# Locality of exchange and the scaling of LinK and ONX

## Premises and the two results

Use atomic units, a closed shell and $N$ real basis functions $\chi_\mu$. Let $P$ be the spin-summed density matrix and $(\mu\lambda|\sigma\nu)$ the Coulomb integral between the bra $\chi_\mu\chi_\lambda$ and the ket $\chi_\sigma\chi_\nu$. The exchange matrix and energy are

$$K_{\mu\nu}=\sum_{\lambda\sigma}P_{\lambda\sigma}(\mu\lambda|\sigma\nu),\qquad E_x=-\frac14\sum_{\mu\nu}P_{\mu\nu}K_{\mu\nu}.$$

The Coulomb kernel is positive definite, so the Schwarz inequality gives $|(\mu\lambda|\sigma\nu)|\le Q_{\mu\lambda}Q_{\sigma\nu}$, with $Q_{\mu\lambda}=(\mu\lambda|\mu\lambda)^{1/2}$. Take normalised s Gaussians $\chi_\mu\propto e^{-2a|\mathbf r-\mathbf A_\mu|^2}$ with a common exponent. The product of two whose centres are $r$ apart is $e^{-ar^2}$ times a Gaussian of fixed shape and weight. Hence $Q_{\mu\lambda}=Q_0e^{-ar^2}$.

> **Predict.** The Schwarz bound does not contain the distance between bra and ket. What ties them together in $K$?

The factor $P_{\lambda\sigma}$ does, because it has one index in each. Assume $|P_{\lambda\sigma}|\le P_0e^{-\gamma R}$, where $R$ is the distance between the centres of $\lambda$ and $\sigma$. A term of $K$ is then a chain $\mu$–$\lambda$–$\sigma$–$\nu$ with links of length $r_1$, $R$ and $r_2$. Its magnitude is at most $P_0Q_0^2e^{-w}$, where

$$w=ar_1^2+\gamma R+ar_2^2 .$$

Call an ordered quartet significant if $e^{-w}\ge\varepsilon$, that is, if $w\le L=\ln(1/\varepsilon)$. Let the centres fill $d$ dimensions with uniform density $\rho$, replace sums over centres by integrals, and leave out the boundary. With $\Omega_d$ the volume of the unit ball, the first result is the number of significant quartets:

$$M=N\rho^3\,\Omega_d\,\frac{d!}{(2d)!}\left(\frac{\pi L}{a}\right)^{d}\left(\frac{L}{\gamma}\right)^{d}.\tag{1}$$

The second concerns the three-dimensional unpolarised electron gas at zero temperature, with density $n=k_F^3/3\pi^2$. The fraction of its exchange energy that comes from electron separations beyond $R$ is

$$f=\frac1{X^2}-\frac{\sin 2X}{X^3}+\frac{\sin^2X}{X^4},\qquad X=k_FR,\tag{2}$$

which approaches $1/(k_FR)^2$ at large $X$.

## The search whose cost is to be found

Testing every bra against every ket takes at least of order $N^2$ tests, however few pass. LinK (linear exchange) and ONX (order-$N$ exchange) avoid this by leaving pre-sorted lists early. Consider the following arrangement of that idea.

For each function, sort its pair partners by decreasing $Q$ and its density partners by decreasing $|P|$. Each pair list starts with the function itself, at $Q_0$. Set $\tau=\varepsilon P_0Q_0^2$.

1. For each $\lambda$, run through its density partners $\sigma$. Leave when $|P_{\lambda\sigma}|Q_0^2<\tau$.
2. For each accepted $\sigma$, run through the pair partners $\mu$ of $\lambda$. Leave when $Q_{\mu\lambda}|P_{\lambda\sigma}|Q_0<\tau$.
3. For each accepted $\mu$, run through the pair partners $\nu$ of $\sigma$. Leave when $Q_{\mu\lambda}|P_{\lambda\sigma}|Q_{\sigma\nu}<\tau$; otherwise compute the integral.

> **Predict.** How many failed tests can one pass through a list contain?

At most one. The sorting ensures that all later entries would fail too, so leaving loses nothing. If $M_1$, $M_2$ and $M_3$ entries are accepted at the three levels, the number of tests obeys

$$T\le(M_1+N)+(M_2+M_1)+(M_3+M_2).\tag{3}$$

Assume that $P$ is supplied in sparse form. Find the pair partners by binning the centres into cells of side $\sqrt{L/a}$ and searching the same and adjacent cells. All list lengths are then independent of $N$, so building and sorting the lists costs $O(N)$.

## Route 1: volumes and integrals in real space

### Counting quartets

Choose $\lambda$, which can be done in $N$ ways, and fix $R\le R_c=L/\gamma$.

> **Predict.** What region is left for the two short links together?

The condition $r_1^2+r_2^2\le(L-\gamma R)/a$ defines a ball in $2d$ dimensions. The unit ball there has volume $\pi^d/d!$. Multiplying by the shell volume $d\,\Omega_dR^{d-1}\mathrm dR$ and by one factor $\rho$ for each of $\mu$, $\sigma$ and $\nu$ gives

$$M=N\rho^3\int_0^{R_c}d\,\Omega_dR^{d-1}\,\frac{\pi^d}{d!}\left(\frac{L-\gamma R}{a}\right)^d\mathrm dR .\tag{4}$$

Substitute $R=R_ct$. The remaining integral is a beta function,

$$\int_0^1t^{d-1}(1-t)^d\,\mathrm dt=\frac{(d-1)!\,d!}{(2d)!},$$

and collecting the factors gives (1).

The factor $(L/\gamma)^d$ measures the volume reached by the density matrix. The other factor $L^d$ comes from the two pairs, each with a number of partners proportional to $L^{d/2}$. If the pair lists are instead fixed in advance, with at most $p$ entries each, the count is at most

$$Np^2\rho\,\Omega_dR_c^d=O\!\left(N\left[\frac{\ln(1/\varepsilon)}{\gamma}\right]^d\right).$$

### Counting tests

An entry accepted at level 1 or 2 also passes the next level with the head of the next list, which is $Q_0$. Every quartet accepted at level 3 is significant. Therefore $M_1\le M_2\le M_3\le M$, and (3) gives $T\le N+5M$. The search is linear in $N$.

### The electron gas

Write $x=k_Fr$, $j_0=\sin x/x$ and $j_1=\sin x/x^2-\cos x/x$. Summing plane waves over the Fermi sphere and both spins gives

$$P(r)=\frac1{\pi^2}\int_0^{k_F}k^2\,\frac{\sin kr}{kr}\,\mathrm dk=n\,\frac{3j_1(x)}{x}.$$

This decays as a power and has no exponential envelope. The exchange energy per volume is

$$\frac{E_x}{V}=-\frac14\int\frac{P(r)^2}{r}\,\mathrm d^3r=-\frac{9\pi n^2}{k_F^2}\int_0^\infty\frac{j_1^2}{x}\,\mathrm dx .$$

> **Predict.** At large $x$, $j_1$ approaches $-\cos x/x$. With what power of $X$ does the tail of this integral fall?

The integrand approaches $\cos^2x/x^3$, so the tail falls as $X^{-2}$. To find it in full, use $j_0'=-j_1$ and $j_1'=j_0-2j_1/x$. They give $(j_0^2+j_1^2)'=-4j_1^2/x$, and so

$$\int_X^\infty\frac{j_1^2}{x}\,\mathrm dx=\frac{j_0(X)^2+j_1(X)^2}{4}.$$

At $X=0$ this equals $1/4$, whence $E_x/V=-k_F^4/4\pi^3$. The missing fraction is $f=j_0(X)^2+j_1(X)^2$, and expanding the squares gives (2).

## Route 2: Laplace and Fourier transforms

### Counting quartets

Let $m(w)$ be the number of chains per basis function whose exponent is at most $w$, so that $M=Nm(L)$. Instead of imposing the threshold, give every chain the weight $e^{-sw}$, with $s>0$:

$$Z(s)=\int_0^\infty e^{-sw}\,\mathrm dm(w).$$

> **Predict.** The threshold couples the three links. What does the weight do?

It separates them, since $w$ is a sum. Two Gaussian integrals and one exponential integral remain:

$$Z(s)=\rho^3\left(\frac{\pi}{sa}\right)^{d}\frac{\Omega_d\,d!}{(s\gamma)^d}=\frac{C}{s^{2d}},\qquad C=\rho^3\,\Omega_d\,d!\left(\frac{\pi}{a\gamma}\right)^d .$$

The function $w^k/\Gamma(k+1)$, put in place of $m$, has the transform $s^{-k}$. By uniqueness of the Laplace transform, $m(L)=CL^{2d}/(2d)!$, which is (1).

The same function gives the share of the summed term bounds that screening discards. Repeated integration by parts yields

$$\frac1{Z(1)}\int_L^\infty e^{-w}\,\mathrm dm(w)=\varepsilon\sum_{k=0}^{2d-1}\frac{L^k}{k!}.\tag{5}$$

For $d=3$ and a threshold $\varepsilon$ of 10⁻⁶, this share is 0.00626. A threshold on single terms thus differs from a bound on their sum.

### Counting tests

The accepted entries are most numerous when $|P|$ lies on its envelope, so take that case. Level 1 involves the density link, with a transform proportional to $s^{-d}$. Level 2 adds one Gaussian link, giving $s^{-3d/2}$. Inversion gives

$$M_1\propto NL^d,\qquad M_2\propto NL^{3d/2},\qquad M_3=M\propto NL^{2d}.$$

Every term of (3) is linear in $N$. Since $T\ge M_3$, it also follows that $T/M\to1$ as $L\to\infty$.

### The electron gas

Cut off the interaction $1/r$ at $R$. Its Fourier transform becomes

$$u(q)=\frac{4\pi}{q}\int_0^R\sin qr\,\mathrm dr=\frac{4\pi}{q^2}(1-\cos qR).$$

In the exchange energy of plane waves, the two spins cancel the factor $1/2$ for pairs. The retained energy is

$$\frac{E_x^{<}}{V}=-\int_{k,k'<k_F}\frac{\mathrm d^3k\,\mathrm d^3k'}{(2\pi)^6}\,u(|\mathbf k-\mathbf k'|).$$

At fixed $\mathbf q=\mathbf k-\mathbf k'$, the other integral is the overlap volume of two Fermi spheres displaced by $q$. It consists of two caps. With $y=q/2k_F\le1$,

$$2\int_{q/2}^{k_F}\pi(k_F^2-z^2)\,\mathrm dz=\frac{4\pi k_F^3}{3}\,g(y),\qquad g(y)=1-\frac32y+\frac12y^3 .$$

The measure $4\pi q^2\mathrm dq$ cancels the $q^{-2}$ in $u$, leaving

$$\frac{E_x^{<}}{V}=-\frac{2k_F^4}{3\pi^3}\int_0^1g(y)\,(1-\cos2Xy)\,\mathrm dy .$$

Because $\int_0^1g\,\mathrm dy=3/8$, the term without the cosine is the full energy $-k_F^4/4\pi^3$. Thus $f=\frac83\int_0^1g\cos2Xy\,\mathrm dy$.

> **Predict.** Which end of the interval controls $f$ at large $X$?

The end $y=0$ does, because $g'(0)=-3/2$, whereas $g$ and $g'$ both vanish at $y=1$. Put $b=2X$ and integrate by parts, using $g''=3y$ and $g'''=3$:

$$\int_0^1g\cos by\,\mathrm dy=\frac{3}{2b^2}-\frac{3\sin b}{b^3}+\frac{3(1-\cos b)}{b^4}.$$

Multiplying by $8/3$ gives (2). At $X$ = 10, the fraction is 0.00912, against 0.0100 from the leading term.

A small tolerance $f=\eta$ therefore requires $R\simeq1/(k_F\sqrt\eta)$. The volume to be retained grows as $\eta^{-3/2}$. Under an exponential envelope, by contrast, the discarded share (5) falls as $e^{-\gamma R_c}$ times a polynomial in $R_c$.

## What each route assumes

**Both routes** use the Schwarz bound, Gaussian pair decay and an exponential envelope for $P$. The parameters $a$, $\rho$, $P_0$ and $\gamma$ are independent of $N$. The cost is that of building $K$ from a given sparse $P$, with a fixed cost per integral. For the gas, both keep the plane-wave occupations unchanged when the interaction is cut off.

**Route 1** treats numbers of centres as volumes, which requires the continuum premise. Its bound $T\le N+5M$ rests on the ordering of the lists and holds for discrete centres as well. For the gas, it needs the explicit function $P(r)$ and the Bessel recurrences.

**Route 2** needs an additive exponent and equivalent surroundings for all centres, so that $Z$ factorises. A Bravais lattice meets both conditions. There $m(L)\le e^{sL}Z(s)$, because each significant chain has $e^{s(L-w)}\ge1$. Choose $s=2d/L$. As $L$ grows, the lattice sums in $Z$ are Riemann sums that approach their integrals in ratio, so $M=O(NL^{2d})$ follows without the continuum premise. For the gas, this route does not use $P(r)$. It needs the sharp Fermi sphere, whose overlap supplies the slope $g'(0)$.

## Model clusters of silicon and germanium

Represent each material by a two-band Hamiltonian $H(\mathbf k)$ with eigenvalues $\pm E$, where $E=\sqrt{(E_g/2)^2+(\hbar vk)^2}$. The projector on the occupied band, $(1-H/E)/2$, is singular where $E=0$, at imaginary $k$. As a premise of the model, take the distance of this singularity from the real axis as the decay constant:

$$\gamma=\frac{E_g}{2\hbar v}.$$

The model's gap is direct, so use the compiled bulk direct gaps at all cluster sizes: 3.35 eV for Si (Tiago 2004) and 0.8 eV for Ge (Waroquiers 2013). Assume for both the same $a$, an $\hbar v$ of 5 eV Å and a density of 0.05 centres per Å³. The following numbers belong to this model.

At the threshold 10⁻⁶, the range $R_c$ is 4.12 nm for silicon and 17.3 nm for germanium. By (1) with $d=3$, the germanium count at equal large $N$ exceeds the silicon count by the cube of the gap ratio, 73.4.

> **Predict.** Does this ratio survive in a cluster smaller than both ranges?

Take a sphere of diameter $D$, so that $N=\pi\rho D^3/6$. Impose its boundary on the density link and leave the two short links unrestricted. The fraction of centres that stay inside after a displacement $R$ is the sphere overlap $g(R/D)$. Inserting it in (4) multiplies (1) by

$$F(\delta)=60\int_0^{\min(1,\delta)}t^2(1-t)^3\,g(t/\delta)\,\mathrm dt,\qquad\delta=\frac{D}{R_c}.$$

For $\delta\to\infty$, $F\to1$ and the count is linear in $N$. For $\delta\to0$, $F\simeq\frac52\delta^3\propto N\gamma^3$. The count is then quadratic in $N$ and $\gamma$ cancels, so the ratio tends to 1.

| $D$ (nm) | $N$ | $F$, Si model | $F$, Ge model | Count ratio Ge/Si |
|---|---|---|---|---|
| 2 | 209 | 0.126 | 0.00324 | 1.89 |
| 10 | 2.62 × 10⁴ | 0.739 | 0.180 | 17.9 |
| 50 | 3.27 × 10⁶ | 0.947 | 0.780 | 60.5 |

The middle cluster is wider than $R_c$ in the silicon model and narrower than $R_c$ in the germanium model. Since $F$ depends on $D/R_c$, the germanium model needs 73.4 times as many basis functions to come equally close to linear scaling.

The counts per basis function of the two models lie close together in the smallest clusters, then separate, and each levels off only once $D$ is well beyond its own range $R_c$. The curves show $M/N$ against $D$ in units of its large-$N$ value for silicon, at a threshold $\varepsilon$ of 10⁻⁶ and with the same $a$, $\hbar v$ and $\rho$ in both models. A flat curve means linear scaling, which silicon approaches at 1 and germanium at 73.4.

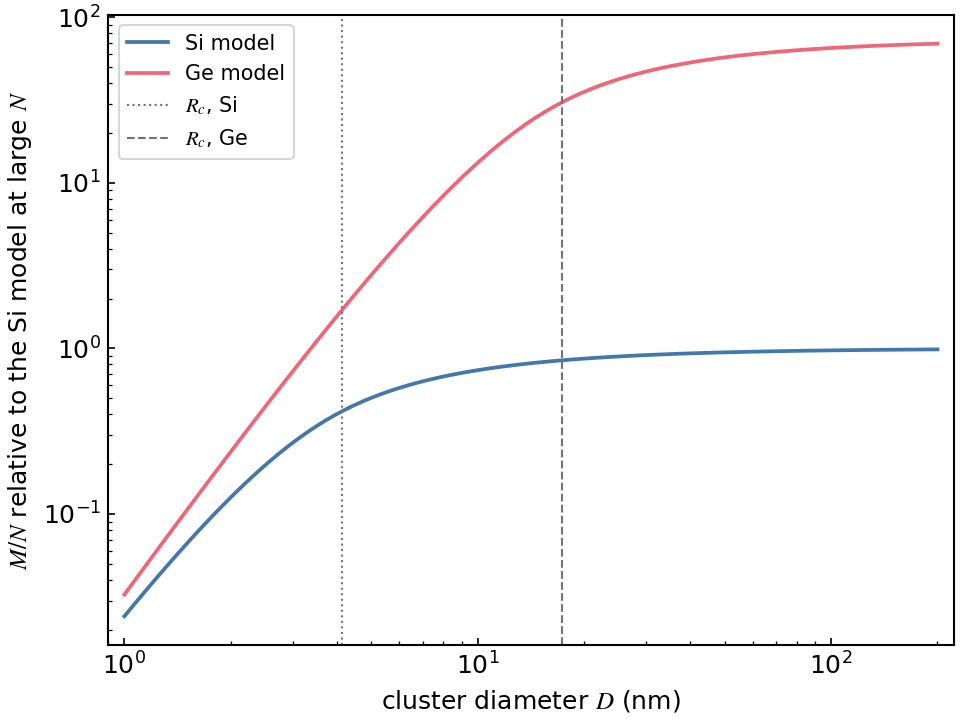

